Dear colleague,

The first calculation in this letter is wrong. It finds the mean afterpulse charge of a recharging avalanche cell by counting the afterpulses that cross an amplitude threshold and crediting each with the charge of one full pulse. I set it out with the false line marked, show the contradiction it produces, derive the charge correctly, and give the size of the error for a model of your proton-irradiated array. The wrong calculation and the mended one share the following premises.

1. Premises and conventions

Take one cell of the array, a capacitance C recharged through a resistor from a fixed bias. The letter R denotes the time constant of this recharge, not the resistance. The overvoltage is the excess of the cell voltage over the breakdown voltage, and its value in the fully recovered cell is V₀. An avalanche is taken to be instantaneous and to bring the overvoltage to zero, so a fully recovered cell discharges Q₀ = CV₀. After a primary avalanche at t = 0 the overvoltage is V₀u(t), where the recovered fraction is

    u(t) = 1 − exp(−t/R).    (1)

The primary avalanche leaves one carrier in a trap. The trap releases it at a constant rate 1/T, independent of the overvoltage, so the release time has the normalized density

    f(t) = (1/T) exp(−t/T).    (2)

Angle brackets denote an average over this density, and ∫[x, y] denotes an integral from x to y.

I take the probability that the released carrier triggers an avalanche to be proportional to the overvoltage at the moment of release, with the value p₀ in the recovered cell. That avalanche, the afterpulse, discharges whatever the capacitance has regained. For a release at time t, the trigger probability and the pulse charge are therefore

    p(t) = p₀u(t),    q(t) = Q₀u(t).    (3)

Nothing else fires the cell between the primary avalanche and the release, and carriers trapped by the afterpulse itself are left out of the account. The results thus describe first-generation afterpulses in a cell that follows (1).

The signal is the recharge current, which after the primary avalanche is (Q₀/R) exp(−t/R). An afterpulse at time t restarts the recharge, so the current at a later time t′ is (Q₀/R) exp[−(t′ − t)/R]. Subtracting the tail that the primary pulse would have had by itself leaves

    ΔI(t′) = (Q₀/R) u(t) exp[−(t′ − t)/R].    (4)

This has the shape of a full pulse, its height is reduced by the factor u(t), and its integral over t′ > t is Q₀u(t). I measure amplitudes from the tail of the primary pulse and in units of the full height, so that u is also the amplitude of the afterpulse. The discriminator is taken to have no noise and no dead time, and it counts an afterpulse when u exceeds a threshold θ between 0 and 1.

Two quantities must now be named. The threshold count N(θ) is the probability that the released carrier gives a counted pulse, divided by p₀. The charge factor W is the mean afterpulse charge per released carrier, divided by its fully recovered value p₀Q₀. The mean includes the releases that trigger nothing, so p₀W is the afterpulse probability with each pulse weighted by its charge in units of Q₀.

For the model array I assume R = 20 ns and a single kind of radiation defect with an assumed release time T = 5 ns. The two times enter through the ratio

    a = R/T,

which here equals 4.

2. The wrong attempt

The attempt starts from the discriminator. Since u rises monotonically, an afterpulse exceeds the threshold when its carrier is released later than the time t₁ at which u = θ. From (1),

    t₁ = −R ln(1 − θ),
    exp(−t₁/R) = 1 − θ,    exp(−t₁/T) = (1 − θ)^a.    (5)

The count is the release density times the relative trigger probability, integrated over all later times:

    N(θ) = ∫[t₁, ∞] f(t) u(t) dt
         = exp(−t₁/T) − [R/(T + R)] exp(−t₁/T − t₁/R).    (6)

With R/(T + R) = a/(1 + a) and the relations (5), this becomes

    N(θ) = (1 − θ)^a [1 − a(1 − θ)/(1 + a)]
         = (1 − θ)^a (1 + aθ)/(1 + a).    (7)

The false argument runs as follows. "The recovery of the cell is already contained in (7), through the factor u and through the delay t₁. A threshold at half height rounds each pulse to the nearest whole number of fired cells, zero or one, and the rounding errors cancel in the mean. The mean charge is therefore Q₀ times the probability of a count." In symbols,

    W = N(1/2).    (8, WRONG)

Putting θ = 1/2 into (7) then gives

    W(wrong) = 2^(−a) (a + 2)/[2(a + 1)]
             = 2^(−R/T) (2T + R)/[2(T + R)].    (9, WRONG)

In the model array the half-height threshold is reached at t₁ = 13.9 ns, when a fraction 0.0625 of the carriers is still trapped, and (9) claims that the mean charge is 0.0375 of its fully recovered value.

Expression (9) tends to 1 as a → 0, where the cell recovers before the trap empties, and to 0 as a → ∞, where the trap empties before the cell recovers. The correct result (17) below has the same two limits, so these checks do not expose the mistake.

3. The symptom

The first sign of trouble is that the answer depends on the setting of the discriminator. The charge that flows through the cell is fixed by (1), (2) and (3), none of which contains θ. The count does contain it, and differentiating (7) gives

    dN/dθ = −aθ(1 − θ)^(a − 1),    (10)

which is negative for every θ strictly between 0 and 1. For the model array the count runs as follows.

    θ = 0:    N = 0.200
    θ = 0.1:    N = 0.184
    θ = 0.25:    N = 0.127
    θ = 0.5:    N = 0.0375
    θ = 0.75:    N = 0.00313

If a count could be read as a charge, you would lower the mean afterpulse charge by a factor of 64 by raising the threshold from the first of these settings to the last. At most one threshold can give the right number, and the attempt rests on the claim that it is the half-height one.

A second test refutes that claim without evaluating W. With the threshold at zero every afterpulse is counted, and (6) and (7) give

    N(0) = ⟨u⟩ = 1/(1 + a) = T/(T + R).    (11)

This is the mean recovered fraction at the moment of release, taken over all carriers, whether they trigger or not. The carriers that do trigger are selected with a weight proportional to u, so the mean amplitude of the afterpulses is ⟨u²⟩/⟨u⟩. The same mean amplitude is the mean charge per carrier, in units of Q₀, divided by the probability of an afterpulse, which is W/N(0). The variance of u is ⟨u²⟩ − ⟨u⟩² and cannot be negative. Hence

    W/N(0) ≥ ⟨u⟩,    or    W ≥ N(0)².    (12)

In words, a trigger probability that favours late releases cannot make the average afterpulse smaller than the average recovered fraction.

In the model array ⟨u⟩ = 0.200, whereas the attempt implies a mean amplitude of 0.1875. Equivalently, (12) requires W to be at least 0.0400, and the attempt gives 0.0375. The variance of the recovered fraction would have to be −0.0025. This negative variance is the symptom that proves (9) wrong.

The contradiction grows for faster traps. The ratio of (9) to the lower bound in (12) is 2^(−a)(a + 1)(a + 2)/2, which tends to zero as a → ∞: the half-height count falls exponentially with a, while the charge must stay above 1/(1 + a)².

4. The faulty line

Equations (5), (6) and (7) are correct statements about a count. The fault is line (8), which equates that count with the charge-weighted probability. By (3) the recovery acts twice, once on the probability of a pulse and once on its charge. The count contains the first factor of u, and it replaces the second by a step that is 0 below the threshold and 1 above it.

To see what this replacement does, change the variable from release time to amplitude. Equation (1) gives dt = R du/(1 − u) and exp(−t/T) = (1 − u)^a, so that f(t) dt = a(1 − u)^(a − 1) du. Multiplying by the relative trigger probability u gives the amplitude spectrum of the afterpulses per released carrier, in units of p₀:

    n(u) = a u (1 − u)^(a − 1),    0 < u < 1.    (13)

The count is the area of this spectrum above the threshold, and the charge is its first moment over the whole range:

    N(θ) = ∫[θ, 1] n(u) du,    W = ∫[0, 1] u n(u) du.    (14)

Splitting the second integral at θ and subtracting it from the first gives

    N(θ) − W = B(θ) − L(θ),
    B(θ) = ∫[θ, 1] (1 − u) n(u) du,
    L(θ) = ∫[0, θ] u n(u) du.    (15)

Here B is the charge credited to counted pulses beyond what they carry, and L is the charge lost with the pulses that are not counted. The rounding argument asserts that B(1/2) = L(1/2). A spectrum symmetric about u = 1/2 would ensure this, because the substitution u → 1 − u would turn one integral into the other. The spectrum (13) has that symmetry for a = 2, where it is 2u(1 − u).

For a > 1, setting the derivative of (13) to zero places the maximum of the spectrum at u = 1/a. In the model array the maximum lies at u = 0.25, below the threshold, and 81.25 percent of the afterpulses are smaller than half a full pulse. The symmetry that would justify the rounding is absent.

5. The mended derivation

Weight each release time by its probability density, by the probability of triggering, and by the charge that the avalanche then delivers. With (2) and (3), the mean afterpulse charge per released carrier is

    ∫[0, ∞] f(t) p(t) q(t) dt = p₀Q₀ ⟨u²⟩,

so that W = ⟨u²⟩. For any k ≥ 0 the density (2) gives

    ⟨exp(−kt/R)⟩ = (1/T)/(1/T + k/R) = R/(R + kT).

Expanding u² = 1 − 2 exp(−t/R) + exp(−2t/R) and using this average with k = 0, 1 and 2, we have

    W = 1 − 2R/(T + R) + R/(2T + R).    (16)

Over the common denominator (T + R)(2T + R) the numerator is

    (2T² + 3TR + R²) − (4TR + 2R²) + (TR + R²) = 2T².

The mean afterpulse charge per released carrier, as a fraction of its fully recovered value, is therefore

    W = 2T²/[(T + R)(2T + R)] = 2/[(a + 1)(a + 2)].    (17)

The result is the product of T/(T + R) and 2T/(2T + R). By (11) the first factor is the reduction in the probability of an afterpulse. The second is then W/N(0), the mean charge of an afterpulse that does occur, in units of Q₀. In the model array these factors are 0.200 and 0.333, and their product is W = 0.0667.

Both symptoms are gone. The threshold does not appear in (17), and the variance of the recovered fraction is

    W − N(0)² = a/[(a + 1)²(a + 2)],    (18)

which is positive for every a > 0 and equals 0.0267 in the model array. As a → 0, W tends to 1. As a → ∞, the product a²W tends to 2, so the charge from a fast trap falls as 2T²/R², a power law that respects the bound (12).

There is also a correct way to obtain the charge from threshold counts. By (14), dN/dθ = −n(θ) and N(1) = 0. Integrating u n(u) by parts from θ to 1 therefore gives

    W − L(θ) = θN(θ) + ∫[θ, 1] N(u) du,    (19)

and at θ = 0 this reduces to

    W = ∫[0, 1] N(θ) dθ.    (20)

Equation (20) is what should stand in place of line (8): the charge factor is the area under the whole threshold scan, and the attempt took a single ordinate of the scan for that area. The integration by parts used the proportionality of charge to amplitude and made no use of the form of n(u). Equations (19) and (20) therefore hold also for a mixture of traps with different release times, and applying them requires no knowledge of T.

6. The size of the error

Dividing (7) by (17) gives the ratio of the count to the true charge factor,

    ρ(θ) = N(θ)/W = (1 − θ)^a (1 + aθ)(a + 2)/2,    (21)

and at half height

    ρ(1/2) = (a + 2)²/2^(a + 2).    (22)

For R = 20 ns and T = 5 ns the attempt gives 0.0375 where the correct value is 0.0667. Their ratio is 0.5625, so the attempt is low by 43.75 percent of the true charge. With an assumed full pulse of 1.0 × 10⁶ elementary charges and an assumed p₀ = 0.5, the mean afterpulse charge per released carrier is 3.33 × 10⁴ elementary charges, against the 18750 claimed by the attempt.

The two parts of the error follow from (15). Substituting v = 1 − u and writing s = 1 − θ turns both integrands into sums of powers of v, with the results

    B(θ) = a s^(a + 1) [1/(a + 1) − s/(a + 2)],
    L(θ) = W − s^a [1 − 2as/(a + 1) + as²/(a + 2)].    (23)

At half height in the model array, the excess credit is B = 0.01458 and the lost charge is L = 0.04375, both in units of p₀Q₀. The uncounted pulses carry 65.6 percent of all the afterpulse charge. The loss is 3 times the excess credit, and the difference L − B = 0.0292 is the shortfall of the attempt.

Lowering the threshold from half height reduces L and increases B, so in the model array the shortfall passes through zero and becomes an excess. Equation (21) gives the following ratios.

    θ = 0:    ρ = 3
    θ = 0.1:    ρ = 2.76
    θ = 0.25:    ρ = 1.90
    θ = 0.5:    ρ = 0.5625
    θ = 0.75:    ρ = 0.0469

A discriminator that misses no pulse thus overstates the charge by the factor (a + 2)/2 = 3. Since N falls continuously and strictly, and W is its average by (20), there is a single threshold θ* at which count and charge agree. Solving ρ(θ*) = 1 gives θ* = 0.402 for the model array.

That threshold depends on the trap. Keeping R = 20 ns and comparing the model defect with other assumed release times, we obtain the following.

    T = 2.5 ns:    W = 0.0222,    N(1/2) = 0.00217,    ρ(1/2) = 0.0977,    θ* = 0.298
    T = 5 ns:    W = 0.0667,    N(1/2) = 0.0375,    ρ(1/2) = 0.5625,    θ* = 0.402
    T = 10 ns:    W = 0.167,    N(1/2) = 0.167,    ρ(1/2) = 1,    θ* = 0.500
    T = 20 ns:    W = 0.333,    N(1/2) = 0.375,    ρ(1/2) = 1.125,    θ* = 0.577

The change of sign of the error follows from (22). The logarithm of ρ(1/2) is 2 ln(a + 2) − (a + 2) ln 2. It vanishes at a = 0 and at a = 2, and its second derivative, −2/(a + 2)², is negative, so it is positive between these two zeros and negative beyond them. The half-height count therefore overstates the charge for T > R/2 and understates it for T < R/2. A check of line (8) made with a trap of T = R/2 would show agreement and would not validate it for the faster defect of the model array.

The plot below shows the ratio ρ(θ) of (21) against the threshold for the four assumed release times, with R = 20 ns held fixed. Each curve falls through ρ = 1 once, at its own θ*, which moves from 0.298 for T = 2.5 ns to 0.577 for T = 20 ns. Line (8) would require every curve to cross at half height, and only the curve for T = R/2 does so.

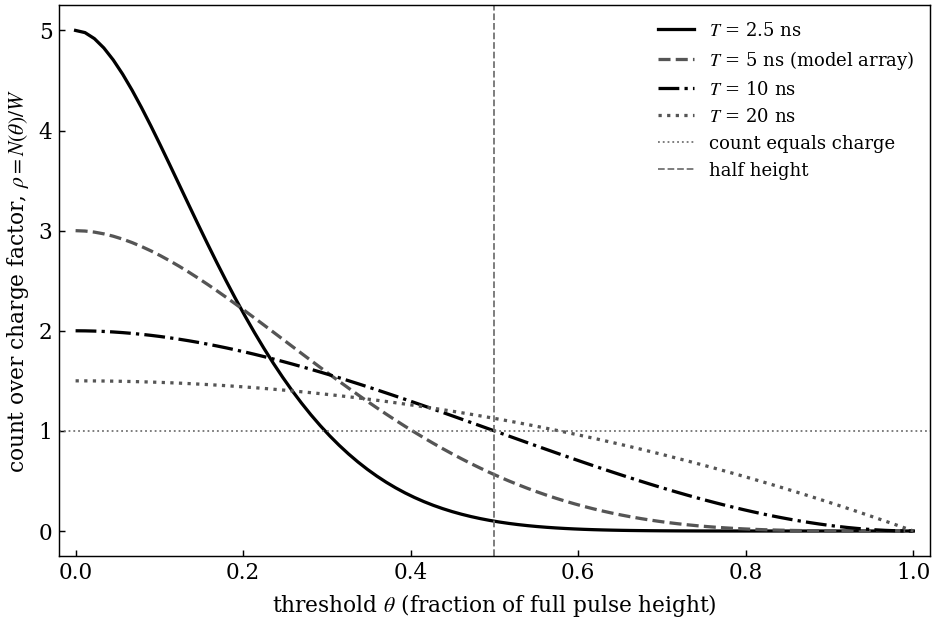

Now let each primary avalanche leave m trapped carriers on average, and take as a further premise that their contributions add, each carrier seeing the recovery curve (1). The mean afterpulse charge per primary is then mp₀Q₀W and the mean count is mp₀N(θ). If you measure the charge and infer m with the wrong factor (9), you overestimate the number of trapped carriers by the factor 1/ρ(1/2) = 1.78. If the proton dose changes m and leaves T, R, p₀ and Q₀ fixed, the count and the charge grow in the same proportion, so their agreement in dose dependence is no test of line (8).

To convert your counts into charge, you can use either of two results. With T and R known, multiply the count per primary by Q₀/ρ(θ) from (21), which at half height in the model array is 1.78 Q₀. With T unknown, record the threshold scan and apply (19), which gives the charge of all pulses above the lowest threshold reached. In the model array a scan that extends down to θ = 0.1 recovers 98.4 percent of the afterpulse charge, and the remaining 1.6 percent is the term L(θ) of (23).